# Polarisation anisotropy of the first photoelectron step

## Problem

Linearly polarised EUV light ejects electrons in a resist. Each electron first moves in a straight line, and the probability of emission per unit solid angle is proportional to $1+\beta P_2(\cos\theta)$, where $\theta$ is the angle to the polarisation axis.

(a) Normalise the angular law and find the allowed values of $\beta$.
(b) Find the mean-square displacements of the first step along and across the polarisation, and their ratio.
(c) Find the mean-square displacement along an arbitrary axis.
(d) Express $\beta$ for a filled $d$ shell through its two dipole channels.
(e) Evaluate the result for a model of iodine $4d$ emission near its delayed maximum.

## Premises and conventions

1. The polarisation is along the unit vector $\hat{\mathbf z}$. The emission direction is $\hat{\mathbf k}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, and $P_2(x)=(3x^2-1)/2$ with $x=\cos\theta$.
2. The first step is ballistic: its displacement is $\mathbf s=s\,\hat{\mathbf k}$, with no change of direction between its start and its end.
3. The length $s$ is statistically independent of $\hat{\mathbf k}$, and $\langle s^2\rangle$ is finite and positive.
4. "Across" means along one Cartesian axis perpendicular to $\hat{\mathbf z}$. It does not mean the sum over the two perpendicular axes.

Parts (a) to (c) rest on these four premises and the given angular law. Part (d) adds an atomic model, whose premises are stated there.

## (a) Normalisation and allowed values

Write the probability per unit solid angle as $w(\theta)=N[1+\beta P_2(\cos\theta)]$. The solid-angle element is $d\Omega=\sin\theta\,d\theta\,d\varphi$, which becomes $dx\,d\varphi$ with $x$ running from $-1$ to $1$. Since

$$\int_{-1}^{1}P_2(x)\,dx=\frac12\left[x^3-x\right]_{-1}^{1}=0,$$

the total probability is $N\cdot 2\pi\cdot 2=4\pi N$. Setting it to one gives

$$w(\theta)=\frac{1}{4\pi}\left[1+\beta P_2(\cos\theta)\right].$$

A probability density cannot be negative. The bracket is linear in $x^2$, so its smallest value on $0\le x^2\le 1$ lies at an end point. At $x^2=1$ it equals $1+\beta$, and at $x^2=0$ it equals $1-\beta/2$. Both are non-negative if and only if

$$-1\le\beta\le 2 .$$

## (b) Displacements along and across the polarisation

**Mean displacement.** The density $w$ is unchanged when $\hat{\mathbf k}$ is replaced by $-\hat{\mathbf k}$, because it depends on $x^2$. Hence $\langle\hat{\mathbf k}\rangle=0$ and $\langle\mathbf s\rangle=0$. The mean-square displacement along an axis is therefore also the variance along that axis.

**Along the polarisation.** Independence of length and direction gives $\langle s_z^2\rangle=\langle s^2\rangle\langle\cos^2\theta\rangle$. The azimuthal integral contributes $2\pi$, so

$$\langle\cos^2\theta\rangle=\frac12\int_{-1}^{1}x^2\left[1+\beta P_2(x)\right]dx .$$

The two parts are

$$\frac12\int_{-1}^{1}x^2\,dx=\frac13,$$

$$\frac12\int_{-1}^{1}x^2P_2(x)\,dx=\frac14\int_{-1}^{1}(3x^4-x^2)\,dx=\frac14\left(\frac65-\frac23\right)=\frac{2}{15}.$$

Therefore

$$\langle\cos^2\theta\rangle=\frac13+\frac{2\beta}{15}=\frac13\left(1+\frac{2\beta}{5}\right).$$

**Across the polarisation.** The density does not depend on $\varphi$, and $\cos^2\varphi$ and $\sin^2\varphi$ both average to $1/2$ over a full turn. The two perpendicular axes are thus equivalent:

$$\langle \hat k_x^2\rangle=\langle \hat k_y^2\rangle=\frac12\left(1-\langle\cos^2\theta\rangle\right)=\frac12\left(\frac23-\frac{2\beta}{15}\right)=\frac13\left(1-\frac{\beta}{5}\right).$$

**Result.** Multiplication by $\langle s^2\rangle$ gives

$$\langle s_z^2\rangle=\frac{\langle s^2\rangle}{3}\left(1+\frac{2\beta}{5}\right),\qquad
\langle s_x^2\rangle=\langle s_y^2\rangle=\frac{\langle s^2\rangle}{3}\left(1-\frac{\beta}{5}\right).$$

The three sum to $\langle s^2\rangle$, as they must. In the ratio the length average cancels:

$$\boxed{\;\mathcal R(\beta)=\frac{\langle s_z^2\rangle}{\langle s_x^2\rangle}=\frac{1+2\beta/5}{1-\beta/5}\;}$$

The denominator is at least $3/5$ on the allowed interval. The derivative is

$$\frac{d\mathcal R}{d\beta}=\frac{\frac25\left(1-\frac{\beta}{5}\right)+\frac15\left(1+\frac{2\beta}{5}\right)}{(1-\beta/5)^2}=\frac{3/5}{(1-\beta/5)^2}>0 .$$

Thus $\mathcal R$ rises from $1/2$ at $\beta=-1$, through $1$ at $\beta=0$, to $3$ at $\beta=2$.

## (c) Displacement along an arbitrary axis

Let $\hat{\mathbf n}$ make an angle $\chi$ with the polarisation. Rotational symmetry about $\hat{\mathbf z}$ allows the choice $\hat{\mathbf n}=(\sin\chi,0,\cos\chi)$. Then

$$(\hat{\mathbf n}\cdot\hat{\mathbf k})^2=\hat k_x^2\sin^2\chi+\hat k_z^2\cos^2\chi+2\hat k_x\hat k_z\sin\chi\cos\chi .$$

The last term averages to zero, since $\hat k_x\hat k_z$ contains one factor $\cos\varphi$. Inserting the moments from part (b),

$$\langle(\hat{\mathbf n}\cdot\mathbf s)^2\rangle=\frac{\langle s^2\rangle}{3}\left[\left(1-\frac\beta5\right)\sin^2\chi+\left(1+\frac{2\beta}{5}\right)\cos^2\chi\right].$$

With $\sin^2\chi=1-\cos^2\chi$ the bracket becomes $1+\frac{\beta}{5}(3\cos^2\chi-1)$, so

$$\langle(\hat{\mathbf n}\cdot\mathbf s)^2\rangle=\frac{\langle s^2\rangle}{3}\left[1+\frac{2\beta}{5}P_2(\cos\chi)\right].$$

For a straight line edge in the resist, $\hat{\mathbf n}$ is the normal to the edge. The formula then gives the variance of the first-step displacement normal to that edge. At $\chi=0$ and $\chi=\pi/2$ it returns the two results of part (b).

## (d) The parameter $\beta$ for a filled $d$ shell

**Additional premises.** The electron moves in a central potential before and after emission. The interaction is the electric dipole operator $z=r\cos\vartheta$, where $\vartheta$ is the polar angle of the electron's position. All ten states of the $d$ shell are occupied, spin-orbit coupling is neglected, and the radial functions are the same for all magnetic quantum numbers $m$. Emissions from different $m$ leave different hole states, so their probabilities add.

**Channels.** The recurrence relation for spherical harmonics gives

$$\cos\vartheta\,Y_{2m}=c_mY_{3m}+d_mY_{1m},\qquad c_m=\sqrt{\frac{9-m^2}{35}},\quad d_m=\sqrt{\frac{4-m^2}{15}} .$$

The electron therefore leaves as an $f$ wave or a $p$ wave. Let $D_f$ and $D_p$ be the real radial dipole integrals. The continuum functions have equal asymptotic amplitudes and the phases $kr-l\pi/2+\delta_l$. For a Coulomb tail, $\delta_l$ includes the Coulomb phase, and the logarithmic term common to both waves drops out of their phase difference.

The final state with incoming-wave boundary conditions contains $i^l e^{-i\delta_l}Y_{lm}(\hat{\mathbf r})Y^*_{lm}(\hat{\mathbf k})$. Its complex conjugate enters the matrix element. Apart from a common factor, the amplitude is

$$A_m=i e^{i\delta_3}D_f c_mY_{3m}(\hat{\mathbf k})-i e^{i\delta_1}D_p d_mY_{1m}(\hat{\mathbf k}),$$

because $(-i)^3=i$. Take $D_f\neq0$ and define $q=D_p/D_f$ and $\Delta=\delta_3-\delta_1$. Since $i\,(-i)^*=i^2=-1$,

$$\frac{\sum_m|A_m|^2}{D_f^2}=S_f+q^2S_p-2q\cos\Delta\;S_{fp},$$

$$S_f=\sum_m c_m^2|Y_{3m}|^2,\quad S_p=\sum_m d_m^2|Y_{1m}|^2,\quad S_{fp}=\sum_m c_md_mY_{3m}Y_{1m}^* .$$

The two spin states multiply all three sums by the same factor.

**A sum rule for the direct terms.** For two directions with the same $\theta$ and azimuths differing by $\varphi$, the addition theorem reads

$$\sum_{m=-l}^{l}|Y_{lm}(\theta,0)|^2e^{im\varphi}=\frac{2l+1}{4\pi}P_l(u),\qquad u=\cos^2\theta+\sin^2\theta\cos\varphi .$$

At $\varphi=0$, $u=1$, and the right side is $(2l+1)/4\pi$. Now differentiate twice with respect to $\varphi$ and set $\varphi=0$. There $u'=0$ and $u''=-\sin^2\theta$. Legendre's equation at $u=1$ gives $P_l'(1)=l(l+1)/2$. Hence

$$\sum_m m^2|Y_{lm}|^2=\frac{2l+1}{4\pi}\,\frac{l(l+1)}{2}\sin^2\theta .$$

**The $f$ term.** The factor $9-m^2$ vanishes at $m=\pm3$, so the sum may run over all seven values of $m$:

$$S_f=\frac{1}{35}\,\frac{7}{4\pi}\left(9-6\sin^2\theta\right)=\frac{1}{4\pi}\,\frac{3+6x^2}{5}=\frac{1}{4\pi}\left[1+\frac45P_2(x)\right].$$

The last step uses $x^2=(1+2P_2)/3$.

**The $p$ term.** With $m=-1,0,1$,

$$S_p=\frac{1}{15}\,\frac{3}{4\pi}\left(4-\sin^2\theta\right)=\frac{1}{4\pi}\,\frac{3+x^2}{5}=\frac{1}{4\pi}\left[\frac23+\frac{2}{15}P_2(x)\right].$$

**The interference term.** Direct insertion of the harmonics gives, for $m=0$,

$$c_0d_0Y_{30}Y_{10}^*=\frac{1}{4\pi}\,\frac35\left(5x^4-3x^2\right).$$

The terms $m=1$ and $m=-1$ are equal. Together they give

$$2c_1d_1Y_{31}Y_{11}^*=\frac{1}{4\pi}\,\frac35(1-x^2)(5x^2-1)=\frac{1}{4\pi}\,\frac35\left(-5x^4+6x^2-1\right).$$

The fourth powers cancel in the sum:

$$S_{fp}=\frac{1}{4\pi}\,\frac35(3x^2-1)=\frac{1}{4\pi}\,\frac65P_2(x).$$

**Result for $\beta$.** The total has an isotropic coefficient $1+\frac23q^2$ and a $P_2$ coefficient $\frac45+\frac{2}{15}q^2-\frac{12}{5}q\cos\Delta$. This confirms the angular form used at the start. Dividing the second coefficient by the first and multiplying numerator and denominator by 15 gives

$$\boxed{\;\beta=\frac{12+2q^2-36\,q\cos\Delta}{15+10q^2}\;}$$

For $q=0$, the pure $f$ channel, $\beta=4/5$ and

$$\mathcal R=\frac{1+8/25}{1-4/25}=\frac{33}{21}=\frac{11}{7}.$$

To first order in $q$ the $p$ channel changes $\beta$ by $-\frac{12}{5}q\cos\Delta$, whereas its share of the total emission is of order $q^2$. That share is

$$F_p=\frac{2q^2/3}{1+2q^2/3}=\frac{2q^2}{3+2q^2}.$$

## (e) Numerical illustration: model of iodine $4d$ emission

Here the delayed maximum means the maximum of the $f$-channel strength above threshold. The model represents emission near it by an assumed amplitude ratio $q=$ 0.1 and an assumed phase difference $\Delta=$ 1 rad. The step length is assumed to follow the density $e^{-s/\lambda}/\lambda$ for $s\ge0$, with an assumed mean length $\lambda=$ 1 nm. This density gives

$$\langle s^2\rangle=\int_0^\infty \frac{s^2}{\lambda}e^{-s/\lambda}\,ds=2\lambda^2 .$$

**Emission.** The $p$ channel carries 0.66 percent of the emission. The boxed formula for $\beta$ gives

$$\beta=0.667.$$

**Displacements.** The root-mean-square values follow from part (b):

$$\sqrt{\langle s_z^2\rangle}=\lambda\sqrt{\frac23\left(1+\frac{2\beta}{5}\right)}=0.919\ \text{nm},$$

$$\sqrt{\langle s_x^2\rangle}=\lambda\sqrt{\frac23\left(1-\frac{\beta}{5}\right)}=0.760\ \text{nm}.$$

**Ratio.** The mean-square displacements along and across the polarisation are in the ratio

$$\mathcal R=\frac{1+2\beta/5}{1-\beta/5}=1.46.$$

The corresponding ratio of root-mean-square displacements is $\sqrt{\mathcal R}=1.21$. In this model the first step spreads farther along the polarisation than across it. The value of $\mathcal R$ depends on the assumed $q$ and $\Delta$, but not on $\lambda$.

All four curves start at the pure $f$ value $\mathcal R=11/7$ and fan out as the $p$ amplitude grows. They show $\mathcal R$ against $q$, each at a fixed phase difference $\Delta$ of 0, 1, 2 or 3 rad. The ratio falls for the two smaller phase differences and rises for the two larger ones; at $\Delta=0$ it drops below 1, so that the first step then spreads farther across the polarisation than along it.

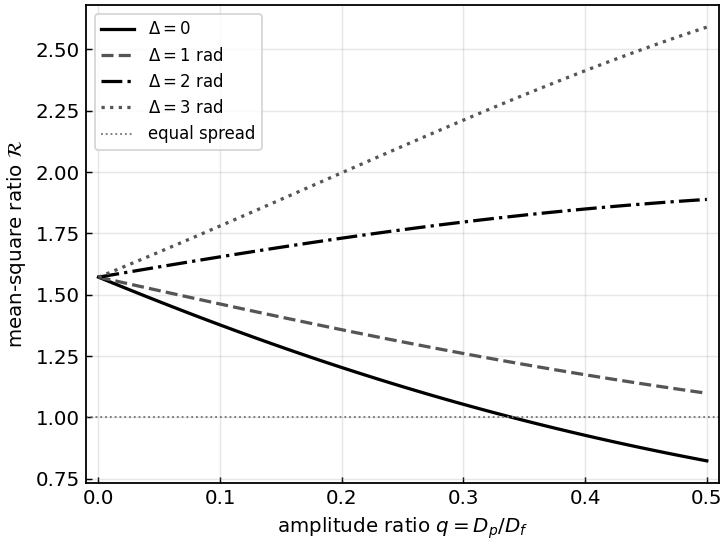

